# The electronic magnetic transition moment of a vibration in the Born–Oppenheimer limit

**Question.** A molecule is in a non-degenerate singlet electronic state.

(a) Show that the electrons contribute nothing to the magnetic dipole transition moment between two Born–Oppenheimer vibrational states.

(b) Find the remaining moment and the rotational strength of a fundamental.

(c) Find how this rotational strength changes with the origin, and identify the cause.

(d) Evaluate it for a model of the C–H stretches of the two CHD groups in *trans*-cyclobutane-1,2-d₂.

## Premises and conventions

SI units are used and $e>0$. Electron $j$ has mass $m_e$, position $\mathbf r_j$ and momentum $\mathbf p_j$. Nucleus $n$ has charge $Z_ne$, mass $M_n$, position $\mathbf R_n$ and momentum $\mathbf P_n=-i\hbar\nabla_n$. The set of nuclear positions is written $X$. A bracket containing $\psi$ means integration over electron positions and summation over electron spins at fixed $X$.

**P1. Hamiltonian.** The Hamiltonian $H=T_{\rm nuc}+H_{\rm el}$ consists of non-relativistic kinetic energies and Coulomb interactions. It contains no external field and no spin operator. Nuclear spins are left out.

**P2. Electronic state.** The normalised bound state $\psi$, with $H_{\rm el}\psi=W(X)\psi$, is a non-degenerate singlet throughout a simply connected region of geometries that contains the vibrational motion. It is differentiable in $X$ there.

**P3. Born–Oppenheimer states.** The initial and final states are products $\Psi_v=\psi(\mathbf r;X)\,\chi_v(X)$ with the same electronic factor and with orthonormal vibrational factors $\chi_v$.

**P4. Small vibrations.** Overall translation and rotation are frozen, the vibrations are harmonic, and the mean electric dipole moment is linear in the normal coordinates. This premise is first used in Step 5.

The electric and magnetic dipole operators are

$$\boldsymbol\mu=-e\sum_j\mathbf r_j+e\sum_nZ_n\mathbf R_n,\qquad \mathbf m=\mathbf m_{\rm el}+\mathbf m_{\rm nuc},\tag{1}$$

$$\mathbf m_{\rm el}=-\frac{e}{2m_e}\,(\mathbf L+g_e\mathbf S),\qquad \mathbf m_{\rm nuc}=\sum_n\frac{Z_ne}{2M_n}\,\mathbf R_n\times\mathbf P_n .\tag{2}$$

Here $\mathbf L=\sum_j\mathbf r_j\times\mathbf p_j$, $\mathbf S$ is the total electron spin, and the electron $g$-factor $g_e$ is taken positive. The rotational strength of the transition $0\to1$ is defined as

$$\mathcal R=\operatorname{Im}\big[\langle0|\boldsymbol\mu|1\rangle\cdot\langle1|\mathbf m|0\rangle\big].\tag{3}$$

Each state appears once as a bra and once as a ket, so $\mathcal R$ is independent of the phases of the states.

## (a) The electronic moment vanishes

### Step 1. The electronic wavefunction can be chosen real

By P1, $H_{\rm el}$ is a differential operator with real coefficients that does not act on the spin labels. Its eigenvalue $W$ is real. Complex conjugation of the eigenvalue equation therefore gives

$$H_{\rm el}\psi^*=W\psi^* .$$

The function $\psi^*$ is normalised and antisymmetric, like $\psi$. By P2 the level is non-degenerate, so $\psi^*=e^{2i\theta}\psi$ for some real $\theta$. The function $e^{i\theta}\psi$ then equals its own complex conjugate, and we adopt it as $\psi$.

This argument applies at each geometry. It leaves a sign free, which can be chosen continuously over the simply connected region of P2. Hence $\psi$ is a real, differentiable function of $X$.

### Step 2. A Hermitian, purely imaginary operator has zero mean in a real state

Let $O=-iB$ be Hermitian, where $B$ turns real functions into real functions. For real $\psi$,

$$\langle\psi|O|\psi\rangle=-i\,\langle\psi|B|\psi\rangle$$

is $-i$ times a real number. It is also real, because $O$ is Hermitian. A number that is both real and purely imaginary is zero.

The components of $\mathbf p_j=-i\hbar\nabla_j$ and of $\mathbf L=-i\hbar\sum_j\mathbf r_j\times\nabla_j$ are operators of this kind, so

$$\langle\psi|\mathbf p_j|\psi\rangle=\mathbf 0,\qquad\langle\psi|\mathbf L|\psi\rangle=\mathbf 0\qquad\text{for every }X.\tag{4}$$

The same conclusion follows by direct integration. For the $z$ component of the angular momentum of one electron,

$$\psi\,(x\,\partial_y-y\,\partial_x)\,\psi=\tfrac12\big[\partial_y(x\psi^2)-\partial_x(y\psi^2)\big].$$

The right side is a divergence, and its integral is zero because a bound state decays at infinity.

### Step 3. The spin term and the transition moment

For a singlet,

$$0=\langle\psi|\mathbf S^2|\psi\rangle=\sum_{\alpha=x,y,z}\lVert S_\alpha\psi\rVert^2 ,$$

so each $S_\alpha\psi$ is zero. Together with (2) and (4) this gives

$$\langle\psi|\mathbf m_{\rm el}|\psi\rangle=\mathbf 0\qquad\text{for every }X.\tag{5}$$

The operator $\mathbf m_{\rm el}$ contains no derivative with respect to a nuclear coordinate. In a matrix element between the products of P3, the factor $\chi_v$ can therefore be moved past it and the electronic integration done first:

$$\boxed{\;\langle\Psi_{v'}|\mathbf m_{\rm el}|\Psi_v\rangle=\int\chi_{v'}^*\,\langle\psi|\mathbf m_{\rm el}|\psi\rangle\,\chi_v\,dX=\mathbf 0\;}\tag{6}$$

Equation (5) holds throughout the region, so every derivative of $\langle\psi|\mathbf m_{\rm el}|\psi\rangle$ with respect to $X$ vanishes too. No order of an expansion in nuclear displacements produces an electronic term. Since (6) rests on P1–P3 without P4, it covers anharmonic vibrations, overtones and combination transitions.

## (b) The remaining moment and the rotational strength

### Step 4. The nuclear operator acts on the vibrational factor alone

The nuclear momentum differentiates both factors of the product:

$$\mathbf P_n(\psi\chi_v)=\psi\,\mathbf P_n\chi_v-i\hbar\,\chi_v\nabla_n\psi .$$

After multiplication by $\psi$ and integration over the electrons, the second term contains $\langle\psi|\nabla_n\psi\rangle$. For a real, normalised function,

$$\langle\psi|\nabla_n\psi\rangle=\tfrac12\nabla_n\langle\psi|\psi\rangle=\mathbf 0 .\tag{7}$$

The factor $\mathbf R_n$ in (2) is unaffected by the electronic integration. With the nuclear velocity operator $\mathbf V_n=\mathbf P_n/M_n$, equations (6) and (7) give the whole magnetic transition moment as

$$\boxed{\;\langle\Psi_{v'}|\mathbf m|\Psi_v\rangle=\Big\langle\chi_{v'}\Big|\sum_n\frac{Z_ne}{2}\,\mathbf R_n\times\mathbf V_n\Big|\chi_v\Big\rangle\;}\tag{8}$$

The charges in (8) are the bare nuclear charges. In the Gaussian convention, where the magnetic moment is defined with a factor $1/c$, the coefficient reads $Z_ne/2c$.

### Step 5. Normal coordinates

Under P4, introduce mass-weighted normal coordinates $Q_k$ and real mode vectors $\mathbf s_{nk}$ by

$$\mathbf R_n=\mathbf R_n^0+\sum_k\mathbf s_{nk}Q_k,\qquad\sum_nM_n\,\mathbf s_{nk}\cdot\mathbf s_{nl}=\delta_{kl}.$$

The orthonormality relation gives $Q_k=\sum_nM_n\mathbf s_{nk}\cdot(\mathbf R_n-\mathbf R_n^0)$. With $P_k=-i\hbar\,\partial/\partial Q_k$, the chain rule then gives

$$\mathbf V_n=\sum_k\mathbf s_{nk}P_k .$$

Select one mode of angular frequency $\omega$ and drop its index. Its ground state is $\chi_0\propto\exp(-\omega Q^2/2\hbar)$, for which

$$\langle Q^2\rangle=q^2,\qquad q=\sqrt{\frac{\hbar}{2\omega}} .$$

The normalised first excited state is $\chi_1=Q\chi_0/q$. Differentiation gives $P\chi_0=i\omega Q\chi_0$, and so

$$\langle\chi_1|Q|\chi_0\rangle=q,\qquad\langle\chi_1|P|\chi_0\rangle=i\omega q .\tag{9}$$

The coordinates and momenta of the other modes, which stay in their ground states, have zero matrix elements for this transition.

### Step 6. The two transition moments

The vector product in (8) expands as

$$\mathbf R_n\times\mathbf V_n=\sum_k(\mathbf R_n^0\times\mathbf s_{nk})\,P_k+\sum_{k,l}(\mathbf s_{nk}\times\mathbf s_{nl})\,Q_kP_l .$$

Under reversal of all normal coordinates, $Q_kP_l$ and $\chi_0$ are even while $\chi_1$ is odd. The double sum therefore makes no contribution to a fundamental. By (9) the single sum gives

$$\langle1|\mathbf m|0\rangle=i\omega q\,\mathbf G,\qquad\mathbf G=\frac e2\sum_nZ_n\,\mathbf R_n^0\times\mathbf s_n .\tag{10}$$

The electric dipole operator is real and multiplicative, so Step 2 does not apply to it. Let $\mathbf D$ be the derivative of $\langle\psi|\boldsymbol\mu|\psi\rangle$ with respect to $Q$ at equilibrium. By (1) it has a nuclear and an electronic part:

$$\mathbf D=\mathbf D_{\rm nuc}+\mathbf D_{\rm el},\qquad\mathbf D_{\rm nuc}=e\sum_nZ_n\mathbf s_n,\qquad\mathbf D_{\rm el}=-e\,\frac{\partial}{\partial Q}\Big\langle\psi\Big|\sum_j\mathbf r_j\Big|\psi\Big\rangle\Big|_{0}.$$

The constant term of the dipole expansion drops out because $\chi_0$ and $\chi_1$ are orthogonal. The linear term gives

$$\langle0|\boldsymbol\mu|1\rangle=\langle1|\boldsymbol\mu|0\rangle=q\,\mathbf D .\tag{11}$$

Insert (10) and (11) into (3) and use $\omega q^2=\hbar/2$:

$$\boxed{\;\mathcal R=\frac\hbar2\,\mathbf D\cdot\mathbf G=\frac{\hbar e}{4}\,\mathbf D\cdot\sum_nZ_n\,\mathbf R_n^0\times\mathbf s_n\;}\tag{12}$$

The frequency has cancelled. The electric factor in (12) contains electrons and nuclei, while the magnetic factor contains the nuclei alone.

## (c) Dependence on the origin

### Step 7. Shifting the origin

Move the origin to the point $\mathbf a$. Every position vector is reduced by $\mathbf a$, and the momenta and spins are unchanged. The operator $\boldsymbol\mu$ changes by a constant, namely $-\mathbf a$ times the total charge, which has no matrix element between orthogonal states. By (2) the magnetic operator becomes

$$\mathbf m(\mathbf a)=\mathbf m-\tfrac12\,\mathbf a\times\mathbf J,\qquad\mathbf J=-\frac e{m_e}\sum_j\mathbf p_j+e\sum_nZ_n\mathbf V_n .\tag{13}$$

The operator $\mathbf J$ is the sum of charge times velocity over all particles, called the current below. Its electronic part has zero mean in $\psi$ by (4), so (6) holds about every origin. Its nuclear part follows from (7) and (9), which give

$$\langle\Psi_1|\mathbf J|\Psi_0\rangle=i\omega q\,\mathbf D_{\rm nuc}.\tag{14}$$

Thus $\mathbf G(\mathbf a)=\mathbf G-\tfrac12\mathbf a\times\mathbf D_{\rm nuc}$, and (12) becomes

$$\mathcal R(\mathbf a)=\mathcal R(\mathbf 0)-\frac\hbar4\,\mathbf D\cdot(\mathbf a\times\mathbf D_{\rm nuc}).$$

A cyclic permutation turns the triple product into $\mathbf a\cdot(\mathbf D_{\rm nuc}\times\mathbf D)$. Since $\mathbf D_{\rm nuc}\times\mathbf D_{\rm nuc}=\mathbf 0$,

$$\boxed{\;\mathcal R(\mathbf a)=\mathcal R(\mathbf 0)-\frac\hbar4\,\mathbf a\cdot(\mathbf D_{\rm nuc}\times\mathbf D_{\rm el})\;}\tag{15}$$

Under P1–P4, the rotational strength is therefore independent of the origin if and only if $\mathbf D_{\rm nuc}\times\mathbf D_{\rm el}=\mathbf 0$. Otherwise it is a non-constant linear function of $\mathbf a$. It then vanishes on a plane and has opposite signs on the two sides, so it cannot be a property of the molecule.

### Step 8. The cause is the missing electronic current

The Coulomb potential commutes with the positions. For a particle of mass $M$ this leaves $[H,\mathbf r]=-i\hbar\,\mathbf p/M$, and summing over the charges gives

$$\mathbf J=\frac i\hbar\,[H,\boldsymbol\mu].$$

Take two eigenstates of the full Hamiltonian $H$ whose energies differ by $\hbar\omega$, and write $\boldsymbol\mu_{10}=\langle1|\boldsymbol\mu|0\rangle$. The commutator gives

$$\langle1|\mathbf J|0\rangle=i\omega\,\boldsymbol\mu_{10}.\tag{16}$$

By (3) and (13), a shift of origin changes the rotational strength of these states by

$$-\tfrac12\operatorname{Im}\big[\boldsymbol\mu_{10}^*\cdot(\mathbf a\times i\omega\boldsymbol\mu_{10})\big]=-\frac\omega2\operatorname{Re}\big[\mathbf a\cdot(\boldsymbol\mu_{10}\times\boldsymbol\mu_{10}^*)\big]=0 .$$

The last equality holds because $\boldsymbol\mu_{10}\times\boldsymbol\mu_{10}^*$ changes sign under complex conjugation and is therefore purely imaginary. The definition (3) is thus independent of the origin for eigenstates of $H$.

With the dipole moment (11), relation (16) would require a current $i\omega q\,\mathbf D$. The product states supply $i\omega q\,\mathbf D_{\rm nuc}$, by (14), and lack the part $i\omega q\,\mathbf D_{\rm el}$. In these states the electronic charge is displaced with the nuclei, but the real function $\psi$ carries no current. With the full current in (14), the triple product in Step 7 would be $\mathbf D\cdot(\mathbf a\times\mathbf D)=0$. The origin dependence in (15) is therefore due to the missing electronic current.

## (d) C–H stretches of *trans*-cyclobutane-1,2-d₂

### Step 9. The model

The geometry, the mode shapes and the dipole derivatives below are assumed, and the results belong to this model.

Take the ring as a planar square in the $xy$ plane, centred on the origin, with an assumed side $\ell$ = 1.55 Å. The two deuterated carbon atoms and the unit vectors along their C–H bonds are

$$\mathbf R^0_{1,2}=\Big(\frac\ell2,\ \pm\frac\ell2,\ 0\Big),\qquad\mathbf u_{1,2}=\Big(\frac{\cos\beta}{\sqrt2},\ \pm\frac{\cos\beta}{\sqrt2},\ \pm\sin\beta\Big).$$

The upper signs belong to bond 1. The assumed angle between each bond and the ring plane is $\beta$ = 55°. One hydrogen atom lies above the plane and the other below it, and the $x$ axis is the twofold axis that exchanges them.

Let the derivative of the total dipole moment with respect to the length of bond $b$ be $\eta e\,\mathbf w_b$. The unit vector $\mathbf w_b$ has the form of $\mathbf u_b$ with $\beta$ replaced by $\gamma$. The assumed values are $\eta$ = −0.15 and $\gamma$ = 30°.

In the stretch of bond $b$, its C and H atoms move along the bond and all other atoms are taken to be at rest. With the reduced mass $m_r=M_{\rm H}M_{\rm C}/(M_{\rm H}+M_{\rm C})$, the normalised displacement vectors are

$$\mathbf s_{\rm H}=\frac{\sqrt{m_r}}{M_{\rm H}}\,\mathbf u_b,\qquad\mathbf s_{\rm C}=-\frac{\sqrt{m_r}}{M_{\rm C}}\,\mathbf u_b .$$

This motion carries no linear or angular momentum, and it lengthens the bond by $Q_b/\sqrt{m_r}$. The two normal modes are assumed to be $Q_\pm=(Q_1\pm Q_2)/\sqrt2$.

### Step 10. The vectors of the two modes

Both atoms of a bond lie on one line parallel to $\mathbf u_b$, so $\mathbf R^0_{\rm H}\times\mathbf u_b=\mathbf R^0_b\times\mathbf u_b$ and the bond length drops out. With $Z_{\rm H}=1$ and $Z_{\rm C}=6$, define

$$\zeta=m_r\Big(\frac{1}{M_{\rm H}}-\frac{6}{M_{\rm C}}\Big)=\frac{M_{\rm C}-6M_{\rm H}}{M_{\rm H}+M_{\rm C}} .$$

The definitions of Step 6 give, for one bond,

$$\mathbf D_{{\rm nuc},b}=\frac{\zeta e}{\sqrt{m_r}}\,\mathbf u_b,\qquad\mathbf D_b=\frac{\eta e}{\sqrt{m_r}}\,\mathbf w_b,\qquad\mathbf G_b=\frac{\zeta e}{2\sqrt{m_r}}\,\mathbf R_b^0\times\mathbf u_b ,$$

where $\mathbf R^0_{1,2}\times\mathbf u_{1,2}=\tfrac12\ell\sin\beta\,(1,\mp1,0)$. The sums and differences, divided by $\sqrt2$, are as follows.

| Vector | Common factor | Mode $+$ | Mode $-$ |
|---|---|---|---|
| $\mathbf D_{\rm nuc}$ | $\zeta e/\sqrt{m_r}$ | $(\cos\beta,0,0)$ | $(0,\cos\beta,\sqrt2\sin\beta)$ |
| $\mathbf D$ | $\eta e/\sqrt{m_r}$ | $(\cos\gamma,0,0)$ | $(0,\cos\gamma,\sqrt2\sin\gamma)$ |
| $\mathbf G$ | $\zeta e\ell\sin\beta/(2\sqrt{2m_r})$ | $(1,0,0)$ | $(0,-1,0)$ |

For mode $+$, both dipole vectors lie along the twofold axis and their vector product is zero. For mode $-$,

$$\mathbf D_{\rm nuc}\times\mathbf D_{\rm el}=\mathbf D_{\rm nuc}\times\mathbf D=-\frac{\sqrt2\,\zeta\eta e^2}{m_r}\,\sin(\beta-\gamma)\,(1,0,0).$$

With $K=\hbar\zeta\eta e^2/(4\sqrt2\,m_r)$, equations (12) and (15) become

$$\mathcal R_+=K\ell\sin\beta\cos\gamma,\qquad\mathcal R_-(\mathbf a)=-K\big[\ell\sin\beta\cos\gamma-2a_x\sin(\beta-\gamma)\big].\tag{17}$$

The second expression is zero when $a_x$ equals

$$a_*=\frac{\ell\sin\beta\cos\gamma}{2\sin(\beta-\gamma)} .\tag{18}$$

### Step 11. Numerical values

The given masses $M_{\rm H}$ = 1.008 amu and $M_{\rm C}$ = 12 amu yield $m_r$ = 0.930 amu and $\zeta$ = 0.458. Rotational strengths are expressed in the unit $U$, the product of one debye and the nuclear magneton. Then $K$ = −0.126 $U$ per Å, and (17) gives these values for origins on the twofold axis.

| Origin | $a_x$ (Å) | $\mathcal R_+/U$ | $\mathcal R_-/U$ |
|---|---|---|---|
| Midpoint of C3–C4 | −0.775 | -0.139 | 0.222 |
| Ring centre | 0 | -0.139 | 0.139 |
| Midpoint of C1–C2 | 0.775 | -0.139 | 0.056 |
| Outside the ring, $a_x=\ell$ | 1.55 | -0.139 | -0.027 |

By (6), the electronic magnetic moment is zero for every entry. The value of $\mathcal R_+$ is the same at all origins because symmetry makes $\mathbf D_{\rm nuc}$ and $\mathbf D_{\rm el}$ collinear.

For mode $-$, the magnitude of the missing electronic current is $|\mathbf D-\mathbf D_{\rm nuc}|/|\mathbf D_{\rm nuc}|$ = 1.26 times that of the nuclear current retained. The Born–Oppenheimer rotational strength of this mode changes by −0.107 $U$ for each ångström that the origin moves along $+x$, and it reverses sign at $a_*$ = 1.30 Å from the ring centre.

Compared with the constant $\mathcal R_+$, the rotational strength $\mathcal R_-$ falls linearly as the origin moves along the twofold axis and crosses zero at $a_*$, as the plot of (17) shows for $\ell$ = 1.55 Å, $\beta$ = 55°, $\gamma$ = 30° and $\eta$ = −0.15. The third line is mode $-$ with $\gamma$ set equal to $\beta$. Then $\mathbf D_{\rm nuc}$ and $\mathbf D_{\rm el}$ are collinear for this mode too, and the dependence on the origin disappears, as (15) requires.

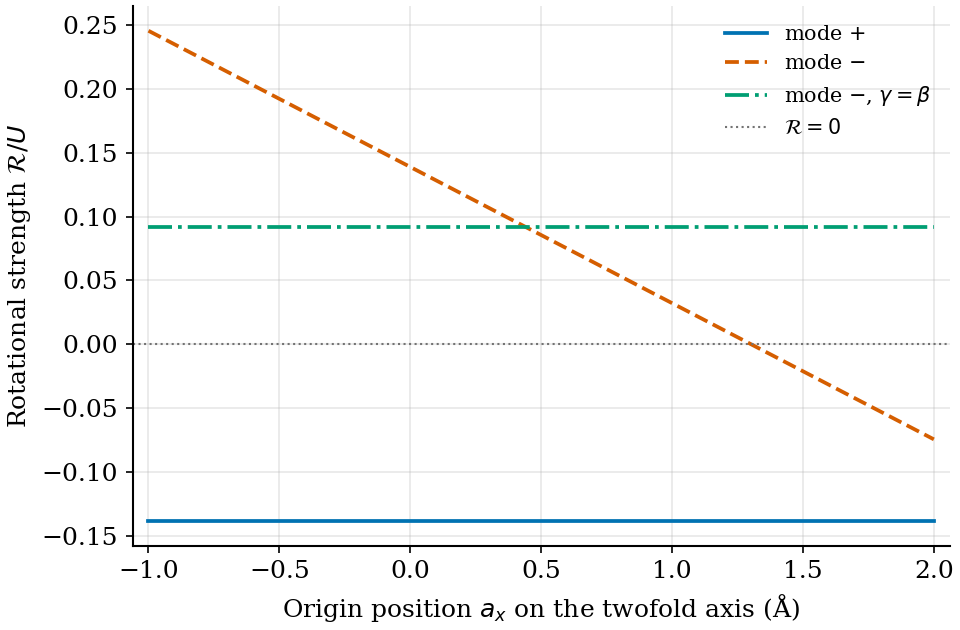

